## Appendix: How substrate hot-hole injection responds to bias, doping, oxide field and temperature

**Question.** A p-channel FET has a uniformly doped n-type substrate and a barrier of 4.6 eV for holes entering its gate oxide. Holes released deep in the substrate drift to the interface through the depletion layer, and a few enter the oxide. In which direction, and by what factor, does the injection probability move when the band bending, the doping, the oxide field or the lattice temperature is changed?

### Model and conventions

The elementary charge $e$ is positive. The depth $x$ runs from the interface, $x=0$, into the substrate. The band bending $\psi$ is a positive voltage, the amount by which the electrostatic potential at the interface lies below that of the neutral substrate. The oxide field has magnitude $F$ and drives holes toward the gate.

**Energy gained in the depletion layer.** With fully ionised donors of density $N$ and no mobile charge for $0<x<W$, the force on a hole points to the interface and equals $e^2N(W-x)/\varepsilon_s$. Integration over the layer gives

$$W=\sqrt{\frac{2\varepsilon_s\psi}{eN}} .\tag{A1}$$

A hole that starts at rest at depth $x$ and meets no collision arrives with energy $e\psi[1-(1-x/W)^2]$. Setting this equal to the effective barrier $\phi$ defines the shortest sufficient run,

$$d=W\left[1-\sqrt{1-\frac{\phi}{e\psi}}\,\right],\qquad e\psi\ge\phi .\tag{A2}$$

**Probability.** Each collision is taken to remove all kinetic energy, and holes enter the layer at rest. Injection then requires that the last stretch $d$ be free of collisions. For motion along the normal and a constant mean free path $L$,

$$P=A\,e^{-d/L}\quad(e\psi\ge\phi),\qquad P=0\quad(e\psi<\phi).\tag{A3}$$

In this exponential, as in every $e^{(\ldots)}$ below, the base is that of the natural logarithm. The prefactor $A$ is held constant, so it cancels from ratios.

**Effective barrier.** At distance $y$ inside the oxide, a substrate that acts as a perfectly screening plane gives the hole the potential energy $\phi_B-e^2/(16\pi\varepsilon_i y)-eFy$. Its maximum lies below $\phi_B$ by

$$\Delta_{\rm im}=\sqrt{\frac{e^3F}{4\pi\varepsilon_i}} .\tag{A4}$$

Tunnelling lowers the threshold further. The barrier below this maximum is taken as triangular with slope $eF$. A hole of mass $m$ at energy $\Delta$ below the top has the WKB transmission factor $\exp[-4\sqrt{2m}\,\Delta^{3/2}/(3\hbar eF)]$. Holes are counted as injected down to the energy at which this exponent has magnitude one:

$$\Delta_{\rm t}=\left(\frac{9\hbar^2e^2F^2}{32\,m}\right)^{1/3},\qquad \phi=\phi_B-\Delta_{\rm im}-\Delta_{\rm t}.\tag{A5}$$

The two reductions scale as $F^{1/2}$ and $F^{2/3}$.

**Independent control.** An inversion layer, treated as a charge sheet at $x=0$ and connected to the source, separates the two fields. The substrate bias sets $\psi$ and the gate sets $F$. Gauss's law requires $\varepsilon_{\rm ox}F>eNW$ for the sheet to hold positive charge. This condition is met in every case below.

### A form that shows the signs

With $v=\phi/e$ and $C=\sqrt{2\varepsilon_s/(eN)}$, equations (A1) and (A2) combine to

$$d=C\left(\sqrt{\psi}-\sqrt{\psi-v}\right)=\frac{C\,v}{\sqrt{\psi}+\sqrt{\psi-v}} .\tag{A6}$$

The derivatives at fixed $N$ are

$$\frac{\partial d}{\partial\psi}=-\frac C2\left(\frac1{\sqrt{\psi-v}}-\frac1{\sqrt\psi}\right)<0,\qquad \frac{\partial d}{\partial v}=\frac{C}{2\sqrt{\psi-v}}>0 .\tag{A7}$$

### Reference state

The conditions are $\psi=$ 6 V, $N=$ 2 × 10¹⁷ $\mathrm{cm^{-3}}$, $F=$ 0.3 V/nm and a temperature of 300 K. The model parameters are assumed: relative permittivities of 12 for the semiconductor ($\varepsilon_s$), 4 for the static response of the oxide ($\varepsilon_{\rm ox}$) and 2 for its response to the moving hole ($\varepsilon_i$), a hole mass in the oxide of 0.5 electron masses, and $L=$ 8 nm at the reference temperature.

The image term is 0.465 eV and the tunnelling term 0.157 eV, which leaves $\phi=$ 3.98 eV. The depletion layer is 199 nm wide, the required run is $d_0=$ 83.7 nm, and $P_0/A=$ 2.86 × 10⁻⁵.

### Change 1: larger band bending

*The substrate bias raises $\psi$ from 6 V to 7 V, with $N$, $F$ and $L$ fixed.*

**Reasoning.** The depletion layer widens, which suggests a longer path and fewer lucky holes. That inference confuses $W$ with $d$. The last form of (A6) has a fixed numerator and a denominator that grows with $\psi$, so $d$ shrinks. The field near the interface has become stronger, and the barrier energy is collected over a shorter distance. The probability must rise.

The size can be bounded in advance. The magnitude of $\partial d/\partial\psi$ falls as $\psi$ grows, because $(\psi-v)^{-3/2}>\psi^{-3/2}$. The initial slope therefore overestimates the gain:

$$\ln\frac{P}{P_0}<\frac{C}{2L}\left(\frac1{\sqrt{\psi_0-v}}-\frac1{\sqrt{\psi_0}}\right)\Delta\psi .$$

The right side is 1.50, so the factor must stay below 4.49.

**Calculation.** The width grows to 215 nm while $d$ falls to 73.9 nm. The probability rises by a factor of 3.40.

### Change 2: doubled doping

*The donor density is doubled, with $\psi$, $F$ and $L$ fixed.*

**Reasoning.** The barrier and the ratio $\phi/(e\psi)$ stay as they were. All lengths in the depletion layer shrink by $\sqrt2$, and $d$ shrinks with them. The probability rises by

$$\frac{P}{P_0}=\exp\left[\left(1-\frac1{\sqrt2}\right)\frac{d_0}{L}\right]=\left(\frac{A}{P_0}\right)^{1-1/\sqrt2}.$$

The rarer injection was at the start, the larger is the factor gained.

**Calculation.** The run shortens to 59.2 nm, and the probability rises by a factor of 21.4.

### Change 3: stronger oxide field

*The gate raises $F$ from 0.3 V/nm to 0.4 V/nm, with $\psi$, $N$ and $L$ fixed.*

**Reasoning.** The inversion layer takes up the added gate charge, so the depletion layer does not change. The field acts through the barrier alone. Both reductions in (A5) increase with $F$, hence $v$ and $d$ fall and $P$ rises.

By (A7), a small barrier reduction of a given number of volts shortens $d$ more than an equal small increase of $\psi$ does, since the term $1/\sqrt\psi$ is not subtracted. The field step, however, lowers the barrier by just 0.105 eV. Because $\partial d/\partial v$ decreases as $v$ falls, the initial slope again gives an upper bound:

$$\ln\frac{P}{P_0}<\frac{C\,|\Delta v|}{2L\sqrt{\psi-v_0}} .$$

The bound on the factor is 1.46.

**Calculation.** The effective barrier becomes 3.87 eV and the run 80.7 nm. The probability rises by a factor of 1.45, less than for the step in band bending.

### Change 4: hotter lattice

*The temperature rises from 300 K to 400 K, with $\psi$, $N$, $F$, $\phi_B$ and $A$ fixed.*

**Reasoning.** Let the collisions be with phonons of one energy $E_p$, assumed to be 60 meV. With equal coupling and equal final density of states for emission and absorption, the collision rate is proportional to $(n+1)+n$, where $n$ is the Bose occupation. Since $2n+1=\coth(E_p/2k_BT)$, the mean free path at given speed obeys

$$L(T)\propto\tanh\frac{E_p}{2k_BT}.\tag{A8}$$

It falls on heating. The required run $d$ stays the same, but fewer holes complete it. The probability must fall, by

$$\frac{P}{P_0}=\exp\left[-d_0\left(\frac1{L(T_1)}-\frac1{L(T_0)}\right)\right].$$

**Calculation.** The mean free path drops to 6.83 nm, and the probability is multiplied by 0.168.

**Compensation by bias.** Which band bending restores $P_0$ at the higher temperature? The run must shorten to $d_*=d_0L(T_1)/L(T_0)$. With $s=d_*/C$, equation (A6) gives $\sqrt\psi-\sqrt{\psi-v}=s$ and $\sqrt\psi+\sqrt{\psi-v}=v/s$. Half their sum is $\sqrt\psi$, so

$$\psi_*=\frac14\left(s+\frac vs\right)^2,\qquad s\le\sqrt v .\tag{A9}$$

The result is 7.32 V. The increase exceeds the step of change 1, which would therefore leave the heated device below its original injection probability.

### Change 5: crossing the threshold

*The band bending is reduced to 3.9 V at the reference oxide field and temperature. Then $F$ is raised to 0.4 V/nm.*

**Reasoning.** The first step puts $e\psi$ below the reference value of $\phi$. Even a hole that crosses the whole depletion layer without collision arrives with too little energy, and $P=0$. A longer mean free path cannot help.

The second step lowers $\phi$ below $e\psi$, and injection returns. It does so with a jump: at $e\psi=\phi$ the run is $d=W$, and (A3) gives $P=A\,e^{-W/L}$, which is finite. The oxide field, whose effect in change 3 was a modest factor, here decides between no injection and some.

**Calculation.** With the stronger field, a run of 148 nm is needed in a layer of 161 nm. The probability is $P/A=$ 9.80 × 10⁻⁹, or 3.42 × 10⁻⁴ of the reference value.

### Summary of the responses

Each row starts from the reference state.

| Change | $d$ (nm) | $L$ (nm) | $P/P_0$ |
|---|---|---|---|
| None | 83.7 | 8 | 1 |
| $\psi$ raised to 7 V | 73.9 | 8 | 3.40 |
| $N$ doubled | 59.2 | 8 | 21.4 |
| $F$ raised to 0.4 V/nm | 80.7 | 8 | 1.45 |
| Temperature raised to 400 K | 83.7 | 6.83 | 0.168 |
| $\psi$ reduced to 3.9 V | none suffices | 8 | 0 |
| $\psi$ reduced to 3.9 V and $F$ raised to 0.4 V/nm | 148 | 8 | 3.42 × 10⁻⁴ |

The numbers belong to the model with its assumed parameters. The signs follow from (A3) to (A8) for any positive values of these parameters, provided that $e\psi>\phi>0$ before and after the change, the inversion layer persists, and the quantities named as fixed stay fixed.

The probability ratio $P/A$ is plotted against the band bending $\psi$ for the reference values $N=$ 2 × 10¹⁷ $\mathrm{cm^{-3}}$, $F=$ 0.3 V/nm and a temperature of 300 K, and with one of these changed at a time: $N$ doubled, $F$ raised to 0.4 V/nm or the temperature raised to 400 K. Every curve rises with $\psi$, and the gain from the stronger oxide field is largest near the threshold. The curve for the hotter lattice regains the reference level $P_0/A$, the horizontal line, at $\psi_*=$ 7.32 V.

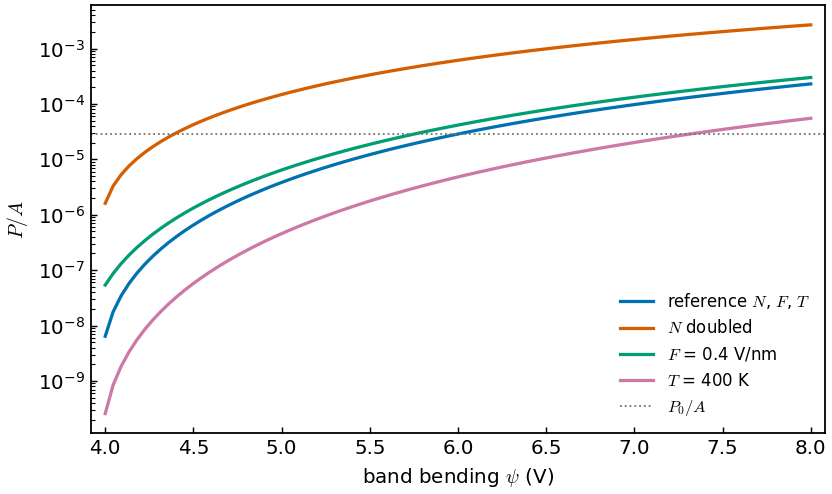

